# The sustaining voltage of a linear cathode fall

**Student:** The sustainment condition for a cathode fall is supposed to contain an exponential integral and to have a minimum voltage. What is the smallest model that gives both?

**Lecturer:** One whose space charge has a single basis function, a constant. First the premises. The discharge is steady, planar and unmagnetised. The cathode is at $x=0$, and the fall region has thickness $d$ and carries a voltage $V$. An electron makes

$$\alpha=Ap\,e^{-Bp/E}$$

ionisations per unit length, where $p$ is the pressure, $E(x)$ is the local field magnitude, and $A$ and $B$ are constants of the gas. No particle is lost inside the region. Every ion made there reaches the cathode, and none enters from $x>d$. The cathode emits $\gamma$ electrons per arriving ion and has no other emission.

**Student:** None of that fixes the field. How can you already have a condition?

**Lecturer:** By counting particles. The electron flux obeys $d\Gamma/dx=\alpha\Gamma$, so an emitted flux $\Gamma_0$ grows to $M\Gamma_0$, with $M=\exp\int_0^d\alpha\,dx$. The returning ion flux is $(M-1)\Gamma_0$. It must regenerate $\Gamma_0$, so $\gamma(M-1)=1$, or

$$\int_0^d\alpha\,dx=\ln\left(1+\frac1\gamma\right)\equiv L. \tag{1}$$

Write the field as $E=2(V/d)f(\xi)$, with $\xi=x/d$. The shape $f$ is positive inside the region, and $\int_0^1 f\,d\xi=1/2$ makes the voltage $V$. Define

$$P=\frac{Apd}{L},\qquad U=\frac{AV}{BL},\qquad z=\frac12\frac{Bpd}{V}=\frac{P}{2U}.$$

Then (1) becomes the general statement

$$P=\frac{1}{S(z)},\qquad U=\frac{1}{2zS(z)},\qquad S(z)=\int_0^1 e^{-z/f(\xi)}\,d\xi. \tag{2}$$

As $z$ grows from zero, $S$ falls monotonically from 1 to 0. There is therefore one sustaining voltage for each $P>1$, and none for $P\le1$.

## One basis function

**Student:** Now you will assume a linear field because it is convenient.

**Lecturer:** I assume a uniform positive charge density $\rho$ and a field that vanishes at $x=d$. The field points towards the cathode, so Gauss's law for its magnitude reads $dE/dx=-\rho/\varepsilon_0$. Integrating twice gives $V=\rho d^2/(2\varepsilon_0)$ and

$$E=2\left(1-\frac xd\right)\frac{V}{d}.$$

Thus $f=1-\xi$. Substitute $t=1/(1-\xi)$, so that $d\xi=dt/t^2$:

$$S(z)=\int_1^\infty\frac{e^{-zt}}{t^2}\,dt=E_2(z).$$

The subscripted symbol $E_n(z)=\int_1^\infty e^{-zt}t^{-n}\,dt$ denotes an exponential integral, not a field. The sustainment condition is

$$Apd\,E_2\!\left(\frac12\frac{Bpd}{V}\right)=\ln\left(1+\frac1\gamma\right). \tag{3}$$

**Student:** You have given the integral a name. That does not show that it has a minimum voltage, let alone a single one.

**Lecturer:** By (2), minimising $U$ means maximising $zE_2(z)$. Differentiation under the integral gives $E_2'=-E_1$, and integration by parts gives $E_2=e^{-z}-zE_1$. Hence

$$\frac{d}{dz}\left(zE_2\right)=e^{-z}\left[1-2ze^zE_1(z)\right].$$

Putting $t=1+w/z$ in $E_1$ gives

$$ze^zE_1(z)=\int_0^\infty\frac{z}{z+w}\,e^{-w}\,dw.$$

The fraction increases with $z$ at each $w>0$, so the integral rises monotonically from 0 to 1. It crosses $1/2$ once, and there the derivative changes from positive to negative. The single minimum of the voltage lies at the root of

$$2z_*E_1(z_*)=e^{-z_*},$$

which is $z_*=$ 0.6101. At this root $E_2(z_*)=e^{-z_*}/2$, so $P_*=2e^{z_*}$ and $U_*=e^{z_*}/z_*$. In the original variables,

$$V_{\min}=3.02\,\frac BA\ln\left(1+\frac1\gamma\right),\qquad (pd)_*=3.68\,\frac1A\ln\left(1+\frac1\gamma\right). \tag{4}$$

## One layer and two layers

**Student:** I could avoid special functions. Why not replace the ramp by a few layers of constant field?

**Lecturer:** Try it, giving each layer the mean field of the ramp over its width. One layer has $f=1/2$, so $S=e^{-2z}$ and

$$U=\frac{P}{\ln P}.$$

This is Paschen's law, with its minimum at $P=U=e$.

Two equal layers have $f=3/4$ and $f=1/4$, so

$$S=\tfrac12\left(e^{-4z/3}+e^{-4z}\right).$$

With $y=e^{-4z/3}$, condition (2) is the cubic $y^3+y=2/P$. Set $y=(2/\sqrt3)\sinh\theta$ and use $\sinh3\theta=4\sinh^3\theta+3\sinh\theta$. The real root and the voltage are

$$y=\frac{2}{\sqrt3}\sinh\left(\frac13\operatorname{arsinh}\frac{3\sqrt3}{P}\right),\qquad U=\frac{2P}{3\ln(1/y)}.$$

For the minimum, put $s=4z/3$ and maximise $s(e^{-s}+e^{-3s})$. This requires

$$(1-s)e^{2s}-3s+1=0.$$

The left side is positive at $s=0$, falls monotonically for $s>0$, and is negative at $s=1$. Its single positive root is $s=$ 0.7245. The three minima compare as follows.

| Field shape | $z$ | $P$ | $U$ |
|---|---|---|---|
| One layer | 1/2 | 2.718 | 2.718 |
| Two layers | 0.5433 | 3.342 | 3.076 |
| Linear | 0.6101 | 3.681 | 3.017 |

The two-layer minimum voltage is 1.9% above that of the linear field, at a value of $pd$ that is 9.2% lower.

**Student:** Then a few more layers should reproduce (3) outright.

**Lecturer:** With $N$ equal layers, numbered from the edge towards the cathode,

$$S_N(z)=\frac1N\sum_{k=1}^{N}e^{-z/f_k},\qquad f_k=\frac{k-1/2}{N}.$$

This is the midpoint sum for the integral in (2), so it converges to $E_2$ as $N\to\infty$. But each finite sum has a finite slope at $z=0$, whereas $E_2'=-E_1$ diverges there. No finite staircase equals $E_2$ as a function of $z$. One basis function for the charge gives it with no further approximation.

## A bound for every shape

**Student:** The single layer has the lowest minimum in your table. Is that an accident of the shapes you picked?

**Lecturer:** It follows from the ionisation law. The number of ionisations per volt is

$$\frac{\alpha}{E}=\frac AB\,\tau e^{-\tau},\qquad \tau=\frac{Bp}{E}.$$

The function $\tau e^{-\tau}$ has its maximum $1/e$ at $\tau=1$. For any shape, therefore,

$$L=\int_0^d\frac{\alpha}{E}\,E\,dx\le\frac{AV}{eB},\qquad\text{so}\qquad U\ge e.$$

Equality requires $E=Bp$ throughout, which the single layer achieves at its minimum. At its own minimum the linear field starts from $Bp/z_*$, or 1.64 times $Bp$, and falls to zero. It equals $Bp$ at one point, $x/d=1-z_*=$ 0.390. Its minimum voltage exceeds the bound by 11.0%.

## Numbers

**Student:** What does this give for a tungsten sputtering cathode with argon as the process gas?

**Lecturer:** Take the yield as given, $\gamma=$ 0.1, so that $L=$ 2.398. Represent the gas by the assumed round parameters $A=$ 10 $\mathrm{Pa^{-1}\,m^{-1}}$ and $B=$ 150 $\mathrm{V\,Pa^{-1}\,m^{-1}}$. The results are then those of the model, not measured properties of argon or tungsten.

| Field shape | Minimum voltage (V) | $pd$ at the minimum (Pa m) | Voltage at $pd=$ 2 Pa m (V) |
|---|---|---|---|
| One layer | 97.8 | 0.652 | 141.4 |
| Two layers | 110.6 | 0.801 | 135.3 |
| Linear | 108.5 | 0.883 | 130.8 |

At a pressure of 100 Pa, the linear fall at its minimum is 8.83 mm thick and has a cathode field of 246 V/cm. Its charge density $\rho=2\varepsilon_0V/d^2$ corresponds to a net 1.54 × 10¹⁴ elementary charges per cubic metre.

**Student:** In the last column the linear field needs the least voltage. Doesn't that contradict the bound?

**Lecturer:** No. The bound puts a floor of 97.8 V under every entry, but it does not order the shapes at fixed $pd$. In that column the uniform field is 0.471 times $Bp$, below the most efficient value. The linear field reaches 0.872 times $Bp$ at the cathode, closer to that value.

Solving (2) for each shape over a range of $pd$, with $\gamma=$ 0.1 and the same $A$ and $B$, shows how the order changes. All three voltage curves respect the floor, and only the single layer touches it, at $pd=$ 0.652 Pa m. At the smallest $pd$ plotted the single layer needs the least voltage and the linear field the most, but the curves cross, and by $pd=$ 2 Pa m the order is reversed.

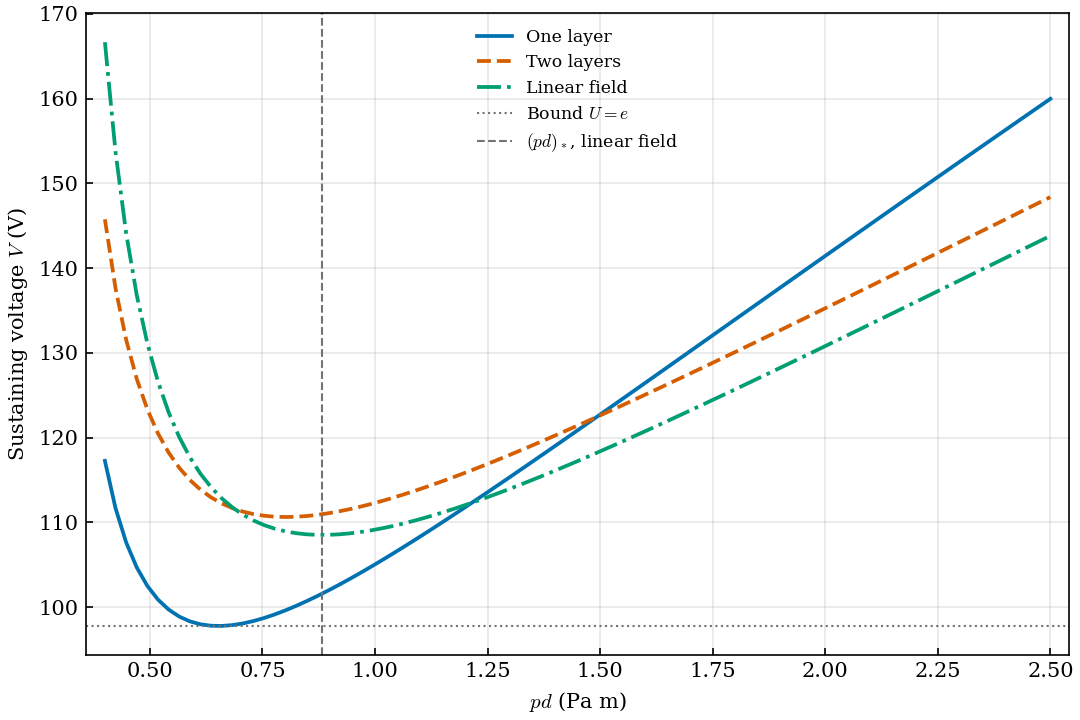

**Student:** And if the cathode had a different yield, would I have to solve everything again?

**Lecturer:** No, because $\gamma$ does not appear in the equation for $z_*$. By (4), both $V_{\min}$ and $(pd)_*$ are proportional to $L$. Raising $\gamma$ to 0.2 multiplies each by 0.747, which gives a minimum of 81.1 V. At fixed pressure the fall becomes thinner in the same proportion, and its cathode field $Bp/z_*$ stays the same.